# Choosing where to cut off a potential

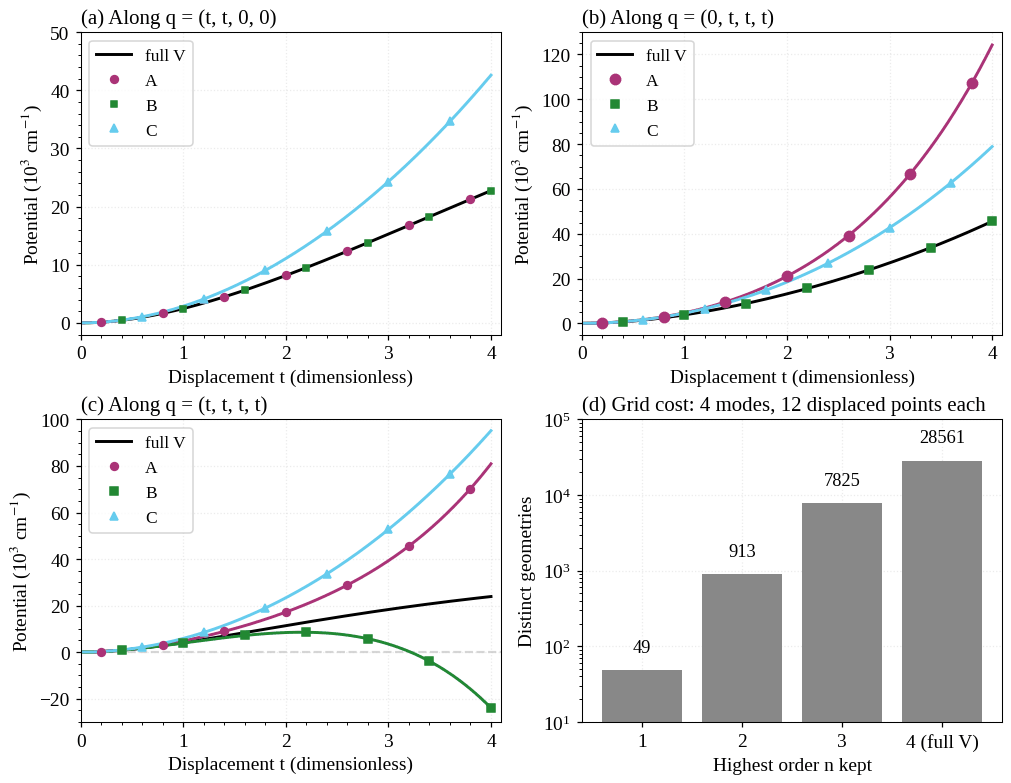

*Teuvo and Nomvula need a potential for a moving wave packet. Their test model has four identical, independent Morse bonds, described by collective coordinates $q_1$ to $q_4$ that each move all the bonds. Curves A, B and C keep terms coupling at most one, two or three coordinates, in an order the legend doesn't give.*

**Teuvo:** B is the crudest. In panel (c) it dives below zero, while the true potential, in black, keeps rising.

**Nomvula:** I say B is the most complete of the three.

**Teuvo:** With that dive?

**Nomvula:** Look at panel (b), where three coordinates are displaced. An expansion that keeps terms up to order $n$ is exact wherever at most $n$ coordinates are displaced, because every omitted term vanishes there. Which markers sit on the black curve?

**Teuvo:** Only the green squares. So B is third order. And panel (a), with two displaced, separates the other two: A stays on black, C doesn't. A is second order, C first.

**Nomvula:** In (c) all four move, so none of them is guaranteed. Green's distance from black is exactly the missing four-coordinate term.

**Teuvo:** Yet at $t=4$ green is still the closest. It misses by about 48 thousand cm⁻¹, magenta by about 57. Why not take third order and save the geometries?

**Nomvula:** Because the direction of the miss matters. Our packet will have about 10 thousand cm⁻¹ and may go out along the line in (c). Where does the black curve stop it?

**Teuvo:** Treating it as a classical particle, where black reaches 10: near $t=1.8$.

**Nomvula:** Now follow green at the same height.

**Teuvo:** It never gets there. The hill is too low, and beyond it the potential only falls. Nothing on this line would turn the packet back.

**Nomvula:** And it keeps falling beyond the plot, without limit. A truncated potential is built by adding and subtracting energies, so it needn't stay positive even when the true one does.

**Teuvo:** Then second order? Magenta does rise through 10.

**Nomvula:** Too early, near $t=1.5$. It would confine the packet, but in too small a space.

**Teuvo:** So for this job we pay for the last bar in (d), between three and four times the cost of third order.

**Nomvula:** In these coordinates, yes. Along the bonds themselves this model is a plain sum of one-bond terms, and the first bar would do. Real bonds are coupled, so there we'd have to test how far that helps.

**Teuvo:** And if we only wanted small vibrations, with $t$ below about 1?

**Nomvula:** Then I'd take third order. Green and black are hard to tell apart there in all three panels. But I'd keep the basis functions well inside that green hill.